# When the feed current leaks away: nucleation along a resistive liner

A Ru liner of thickness 5 nm carries current from a contact at $x=0$ to the places where Cu nucleates. Take these premises:

- Current flows in the film along $x$, and the electrolyte potential next to the film is uniform.
- The sheet resistance $R_s$ is uniform.
- $\eta(x)>0$ is the magnitude of the cathodic overpotential.
- $I'(x)>0$ is the magnitude of the film current per unit width. The prime belongs to the symbol and is no derivative.
- The nucleation rate is $J=A\exp[(N_c+\beta)zq\eta/kT]$, with uniform $A$, fixed critical size $N_c$, transfer coefficient $\beta$, ion charge number $z$ and elementary charge $q$.

## Where the assumption enters

Ohm's law in the film reads

$$\frac{d\eta}{dx}=-R_sI'(x).$$

**Pause and predict.** What must be assumed about $I'$ for $J$ to fall as a pure exponential?

The overpotential must fall linearly, so $I'$ must keep its contact value $I'_0$. Then $J=J_0e^{-x/\lambda}$, with

$$\lambda=\frac{kT}{(N_c+\beta)zqR_sI'_0}.$$

Yet deposition takes current out of the film. With $i(x)$ the current density through the interface, charge conservation gives

$$\frac{dI'}{dx}=-i(x).$$

Constant $I'$ therefore means $i=0$. We now drop that assumption and keep the others.

## Setting up the correction

Let the interface current follow a Tafel law, $i\propto\exp(\alpha q\eta/kT)$, with $i=i_0$ at the contact. Define

$$s=\frac{x}{\lambda},\quad w=\frac{(N_c+\beta)zq\,[\eta(0)-\eta(x)]}{kT},\quad \varepsilon=\frac{i_0\lambda}{I'_0},\quad r=\frac{\alpha}{(N_c+\beta)z}.$$

Now $J=J_0e^{-w}$, and $\varepsilon$ is the fraction of the feed that would leave within $\lambda$ if $i$ stayed at $i_0$. Ohm's law becomes $dw/ds=I'/I'_0$, and charge conservation gives

$$\frac{d^2w}{ds^2}=-\varepsilon e^{-rw},\qquad w(0)=0,\quad \left.\frac{dw}{ds}\right|_{0}=1.$$

**Pause and predict.** Let $L$ be the distance at which $J=J_0/e$, that is, $w=1$. Is $L$ longer or shorter than $\lambda$?

It is longer: the film current shrinks with $x$, so the overpotential falls more slowly than before.

## Deriving its size

Multiply the equation by $dw/ds$ and integrate from the contact:

$$\left(\frac{dw}{ds}\right)^2=1-2\varepsilon g(w),\qquad g(w)=\frac{1-e^{-rw}}{r}.$$

As long as $2\varepsilon g(1)<1$, the film current is still positive at $w=1$, and

$$\frac{L}{\lambda}=\int_0^1\frac{dw}{\sqrt{1-2\varepsilon g(w)}}.$$

**Pause and predict.** What is the integrand to first order in $\varepsilon$?

It is $1+\varepsilon g(w)$. Integrating gives the first correction:

$$\boxed{\frac{L}{\lambda}=1+\varepsilon\,\frac{r-1+e^{-r}}{r^2}+O(\varepsilon^2)}$$

For $r\to0$, a uniform interface current, the factor multiplying $\varepsilon$ tends to $1/2$. For $r>0$ it is smaller, because $g(w)<w$: the interface current weakens away from the contact, and less of the feed is lost.

## The Cu-on-Ru setting

The model uses these inputs:

| Quantity | Value | Status |
|---|---:|---|
| Temperature $T$ | 298 K | given |
| Ion charge number $z$ | 2 | given |
| Feed $I'_0$ | 0.25 A/m | given |
| Interface current density $i_0$ | 50 A/m² | given |
| Film resistivity | 200 Ω nm | assumed |
| Critical size $N_c$ | 1 | assumed |
| $\beta$ | 0.5 | assumed |
| $\alpha$ | 0.5 | assumed |

Resistivity divided by thickness gives $R_s=$ 40 Ω per square. The constant-current length is $\lambda=$ 0.856 mm, with $\varepsilon=$ 0.171 and $r=$ 0.167.

The first correction lengthens the decay by 8.10 %, to 0.925 mm. The full integral gives 0.939 mm, which is 9.73 % above $\lambda$. These lengths belong to the model, since they rest on its assumed parameters.

$\varepsilon$ is varied in the plot of $L/\lambda$, with $r=$ 0.167 held fixed. The full integral and the first correction agree at small $\varepsilon$, but the full integral then bends upward, away from the straight line. At the model's own $\varepsilon=$ 0.171, marked by the vertical line, the gap is still small.

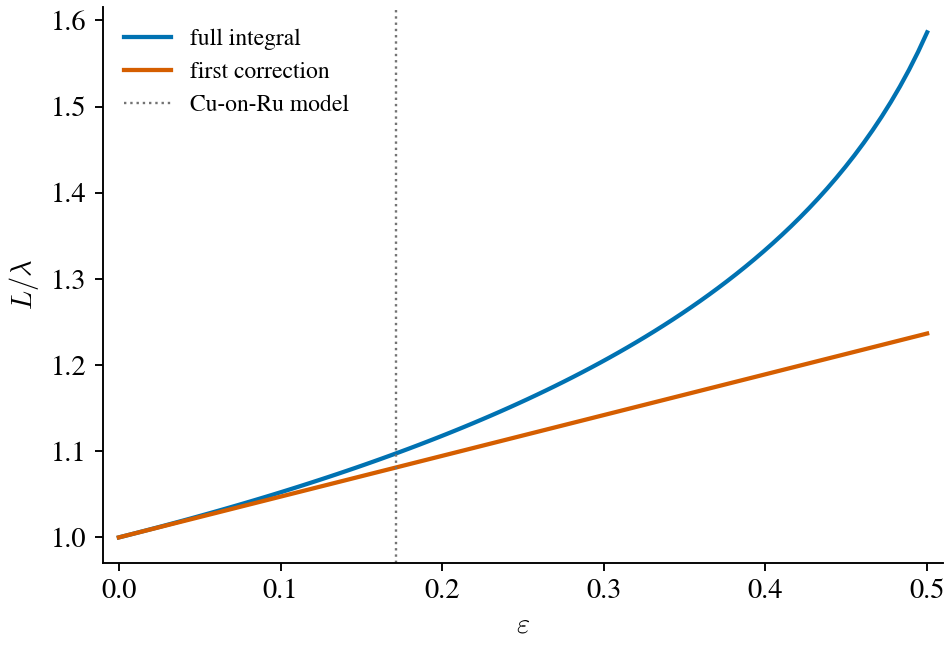

## Can a longer film remove the correction?

At fixed $i_0$, a larger feed lowers $\varepsilon$, which varies as $1/I_0'^2$. Suppose the film ends at an insulated edge, so that all the feed must leave through the interface.

**Pause and predict.** Can lengthening this film make $\varepsilon$ as small as we like?

At the edge $I'=0$, so the integrated equation requires

$$1=\frac{2\varepsilon}{r}\left(1-e^{-rw_{\rm edge}}\right)<\frac{2\varepsilon}{r}.$$

Hence $\varepsilon>r/2$ for any length. With the $r$ above, this bound is 0.0833, and the first correction stays above 3.94 %. The Tafel law sets this floor: distant parts of the film draw too little current to raise the feed without limit.